Dear colleague,

A finite-orbital model gives one answer for a vector potential and for an electric field if the vector potential $A$ enters through the unitary transformation $e^{iqAz/\hbar}$ of the Hamiltonian, with the same position matrix $z$ as in the electric-field coupling and the charge $q$, and the field keeps its direction. The problem below works this out for a two-orbital model of H$_2$ driven along the bond, and then shows what a turning field changes.

## Problem

Two protons sit at $z=\pm R/2$, with an assumed distance $R$ = 0.75 Å. Each carries one orbital $\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$, called $a$ at $+R/2$ and $b$ at $-R/2$, with an assumed exponent $\zeta$ = 2.3 Å$^{-1}$. The one-electron Hamiltonian $H$ has the even eigenstate $|g\rangle$ and, higher by an assumed gap $\Delta$ = 12 eV, the odd eigenstate $|u\rangle$. The two electrons have opposite spin, move independently and both start in $|g\rangle$.

A uniform field along $+z$ has the constant strength $F$ = 20 V/nm from $t=0$ to $t=T$ = 0.2 fs and is zero otherwise. The electron charge is $q=-e$ with $e>0$, the vector potential obeys $\mathcal E=-\dot A$, and $A(0)=0$.

1. Find the position matrix, the commutator $[z,p]$ and the oscillator-strength sums.
2. Construct the Hamiltonian with $A$ and show that it is equivalent to $H-q\mathcal E z$.
3. Find the number of excited electrons and the absorbed energy after the pulse in both forms.
4. Find the condition for equivalence when the field direction turns.

## Solution

### 1. Position, momentum and sums

**Overlap.** Let $r_a$ and $r_b$ be the distances to the two protons. With $r_a+r_b=R\xi$ and $r_a-r_b=R\eta$, the volume element is $(R^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$. Writing $w=\zeta R$,

$$S=\langle a|b\rangle=\frac{w^3}{4}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\,(\xi^2-\eta^2)e^{-w\xi}=e^{-w}\left(1+w+\frac{w^2}{3}\right).$$

Here $w$ = 1.73 and $S$ = 0.662.

**Position.** Each orbital is spherical about its proton, so $\langle a|z|a\rangle=R/2$ and $\langle b|z|b\rangle=-R/2$. Inversion through the midpoint swaps $a$ and $b$ and reverses $z$. For real orbitals this gives $\langle a|z|b\rangle=-\langle a|z|b\rangle=0$. The normalised eigenstates are

$$|g\rangle=\frac{|a\rangle+|b\rangle}{\sqrt{2(1+S)}},\qquad |u\rangle=\frac{|a\rangle-|b\rangle}{\sqrt{2(1-S)}},$$

and therefore

$$\langle g|z|u\rangle=d=\frac{R}{2\sqrt{1-S^2}},\qquad \langle g|z|g\rangle=\langle u|z|u\rangle=0.$$

The value is $d$ = 0.500 Å. In the ordered basis $(g,u)$, with Pauli matrices $\sigma$ and energies measured from the middle of the gap,

$$H=-\frac{\Delta}{2}\sigma_z,\qquad z=d\,\sigma_x .$$

The position matrix is thus non-diagonal in the energy basis.

**Momentum.** I define $p$ so that $p/m_e$ is the rate of change of $z$ under $H$:

$$p=\frac{i m_e}{\hbar}[H,z]=\frac{m_e\Delta d}{\hbar}\sigma_y .$$

The commutator follows as

$$[z,p]=i\hbar f\,\sigma_z,\qquad f=\frac{2m_e\Delta d^2}{\hbar^2}.$$

Here $f$ = 0.789, a pure number. The Thomas-Reiche-Kuhn sum $\sum_j (2m_e/\hbar^2)(E_j-E_n)|z_{jn}|^2$ equals $+f$ for $n=g$ and $-f$ for $n=u$, and the two add to zero.

This cancellation holds in every finite basis. The trace of a commutator of finite matrices vanishes, while $i\hbar$ times the $N\times N$ unit matrix has trace $i\hbar N$. No finite matrices can therefore satisfy $[z,p]=i\hbar$.

### 2. Two equivalent Hamiltonians

In the complete space, where $[z,p]=i\hbar$, the operator $G=e^{iqAz/\hbar}$ gives $GpG^\dagger=p-qA$. For a kinetic energy $p^2/2m_e$ and a local potential, $GHG^\dagger$ is then the usual minimal coupling. In the orbital model I keep this transformation and build $G$ from the projected matrix $z$:

$$H_A=GHG^\dagger,\qquad G=e^{i\phi\sigma_x},\qquad \phi=\frac{qAd}{\hbar}.$$

Multiplying out the Pauli matrices gives

$$H_A=-\frac{\Delta}{2}\left(\sigma_z\cos2\phi+\sigma_y\sin2\phi\right).$$

**Equivalence.** Let $\psi_A=G\psi_L$, where $\psi_A$ obeys $i\hbar\dot\psi_A=H_A\psi_A$. Inserting the product and multiplying by $G^\dagger$ yields

$$i\hbar\dot\psi_L=\left(H-i\hbar G^\dagger\dot G\right)\psi_L .$$

At all times the exponent of $G$ is a multiple of the one matrix $z$. Hence $G^\dagger\dot G=iq\dot Az/\hbar$, and

$$i\hbar\dot\psi_L=(H+q\dot Az)\psi_L=(H-q\mathcal Ez)\psi_L .$$

The proof uses a fixed field direction and a common $z$ matrix. It does not use $[z,p]=i\hbar$.

**Phase on the hopping.** The states $(|g\rangle\pm|u\rangle)/\sqrt2$ are eigenstates of $z$ at $\pm d$. Between them, $H$ has the hopping element $-\Delta/2$, which in $H_A$ becomes $-(\Delta/2)e^{2iqAd/\hbar}$. The length in this phase is $2d=R/\sqrt{1-S^2}$ = 1.00 Å, which is larger than the proton distance $R$.

**Why truncated minimal coupling fails.** To second order in $A$,

$$H_A=H-\frac{qA}{m_e}p+\frac{q^2A^2}{2m_e}f\sigma_z+\dots$$

Minimal coupling with the projected $p$ has the unit matrix in place of $f\sigma_z$. Its Hamiltonian is $-(\Delta/2)(\sigma_z+2\phi\sigma_y)$ plus a constant, with the gap $\Delta\sqrt{1+4\phi^2}$. A constant $A$ carries no electric field, yet it would change the gap. The unitary form $H_A$ keeps the gap at $\Delta$.

### 3. The pulse in numbers

**Electric-field form.** During the pulse,

$$H_L=H+eFz=-\frac{\Delta}{2}\sigma_z+eFd\,\sigma_x .$$

The coupling energy is $eFd$ = 1.00 eV. Since $H_L^2=(\hbar\Omega)^2$ times the unit matrix, with

$$\hbar\Omega=\sqrt{(\Delta/2)^2+(eFd)^2},$$

the evolution operator is $\cos\Omega T-i(H_L/\hbar\Omega)\sin\Omega T$. Acting on $|g\rangle$, it gives the amplitudes

$$c_g=\cos\Omega T+\frac{i\Delta}{2\hbar\Omega}\sin\Omega T,\qquad c_u=-\frac{ieFd}{\hbar\Omega}\sin\Omega T .$$

The numbers are $\hbar\Omega$ = 6.08 eV and $\Omega T$ = 1.85 rad. The excitation probability per electron is

$$P=|c_u|^2=\left(\frac{eFd}{\hbar\Omega}\right)^2\sin^2\Omega T,$$

which equals 0.0250. For two independent electrons the mean number excited is $2P$ = 0.0501, and the mean absorbed energy is $2P\Delta$ = 0.601 eV.

**Vector-potential form.** At the end of the pulse $A=-FT$, so $qA=eFT$ and

$$\phi_T=\frac{eFTd}{\hbar}$$

equals 0.304 rad. This $A$ persists after the field has ended. The excited eigenstate of $H_A$ is then $G|u\rangle$, with the same energy $+\Delta/2$ as before. Its amplitude is

$$\langle u|G^\dagger\psi_A\rangle=\langle u|\psi_L\rangle=c_u .$$

The probability is again $P$ = 0.0250, and the absorbed energy is again 0.601 eV.

**Two errors, in numbers.** If you project $\psi_A$ on the bare state $|u\rangle$, you obtain

$$P'=|c_u\cos\phi_T+ic_g\sin\phi_T|^2,$$

which equals 0.135, or 5.39 times the correct probability. The observable has to be transformed together with the state. For a pulse with $A(T)=0$, $G$ is the unit matrix at the end and the two projections agree.

The pulse duration $T$ is varied in the plot of $P$ and $P'$, while $F$ = 20 V/nm, $\Delta$ = 12 eV, $R$ and $\zeta$ stay fixed. For the shortest pulses the bare projection $P'$ lies below $P$, and for longer ones it lies far above. At $T=\pi/\Omega$ = 0.340 fs the molecule is back in its ground state and $P$ vanishes, yet $P'$ equals 0.244.

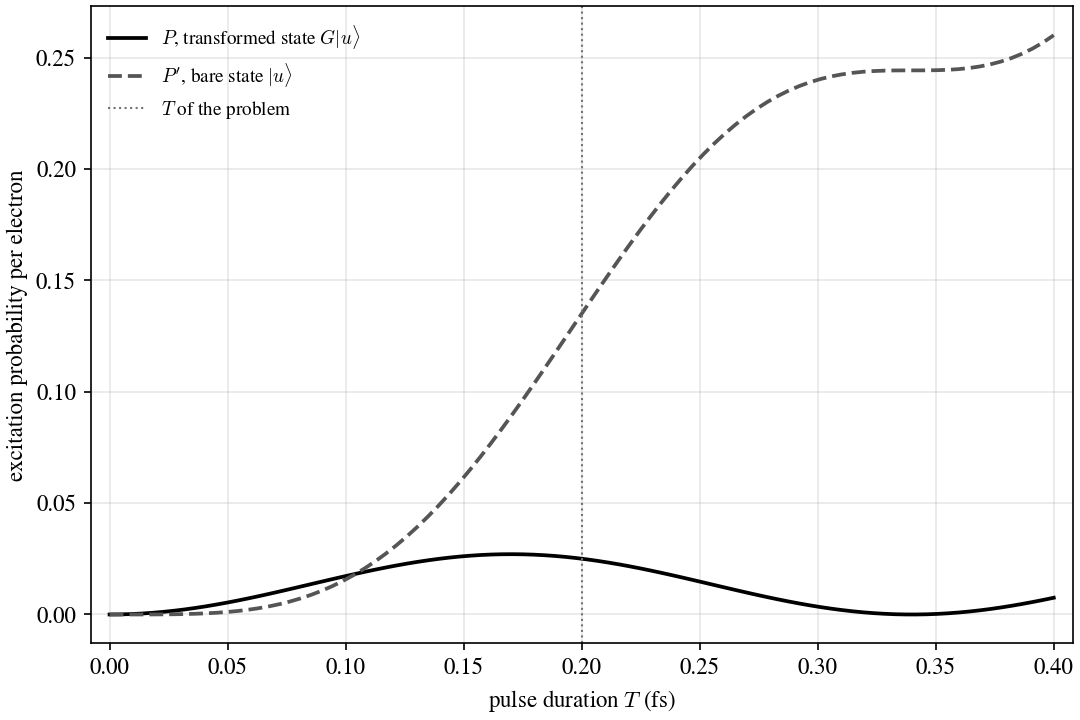

Truncated minimal coupling would assign the field-free molecule after the pulse a gap of 14.0 eV instead of $\Delta$ = 12 eV.

### 4. A field that turns

For a general direction, $G=e^{X}$ with $X=iq\,\mathbf A\cdot\mathbf r/\hbar$. Expanding $G^\dagger\dot G=\dot X-\tfrac12[X,\dot X]+\dots$ gives

$$H-i\hbar G^\dagger\dot G=H-q\boldsymbol{\mathcal E}\cdot\mathbf r-\frac{iq^2}{2\hbar}[\mathbf A\cdot\mathbf r,\dot{\mathbf A}\cdot\mathbf r]+\dots$$

If the projected components of $\mathbf r$ commute, all correction terms vanish. If $[x,y]\neq0$, take a small $\mathbf A$ along $x$ and $\dot{\mathbf A}$ along $y$. The displayed correction is linear in $A$, and the higher terms cannot cancel it as $A\to0$. This transformation therefore leads to $H-q\boldsymbol{\mathcal E}\cdot\mathbf r$ for every path $\mathbf A(t)$ if and only if the projected components commute.

Intra-atomic dipoles can break this condition. Take $s$, $p_x$, $p_y$ and $p_z$ on one atom, with $\langle s|x|p_x\rangle=\langle s|y|p_y\rangle=\beta$. Then

$$[x,y]=\beta^2\left(|p_x\rangle\langle p_y|-|p_y\rangle\langle p_x|\right).$$

Let $\mathbf A$ have constant length and turn in the $xy$ plane at the rate $\dot\theta$, and set $\phi_\beta=qA\beta/\hbar$. With $J=|p_y\rangle\langle p_x|-|p_x\rangle\langle p_y|$ as the generator of the rotation, $G^\dagger\dot G=\dot\theta(G^\dagger JG-J)$. At the instant when $\mathbf A$ points along $x$, $G$ mixes $s$ with $p_x$ and leaves $p_y$ unchanged, so

$$\langle p_y|{-i\hbar G^\dagger\dot G}|p_x\rangle=i\hbar\dot\theta(1-\cos\phi_\beta),\qquad \langle p_y|{-i\hbar G^\dagger\dot G}|s\rangle=\hbar\dot\theta\sin\phi_\beta .$$

The coupling $-q\boldsymbol{\mathcal E}\cdot\mathbf r$ has $0$ and $\hbar\dot\theta\phi_\beta$ in these places. Using it without the correction describes a different drive.

For your field along the bond, $\mathbf A\cdot\mathbf r=Az$ and $\dot{\mathbf A}\cdot\mathbf r=\dot Az$ commute. The equivalence therefore survives the addition of $p$ orbitals to both atoms, provided that the enlarged $z$ matrix enters both $G$ and the electric-field coupling.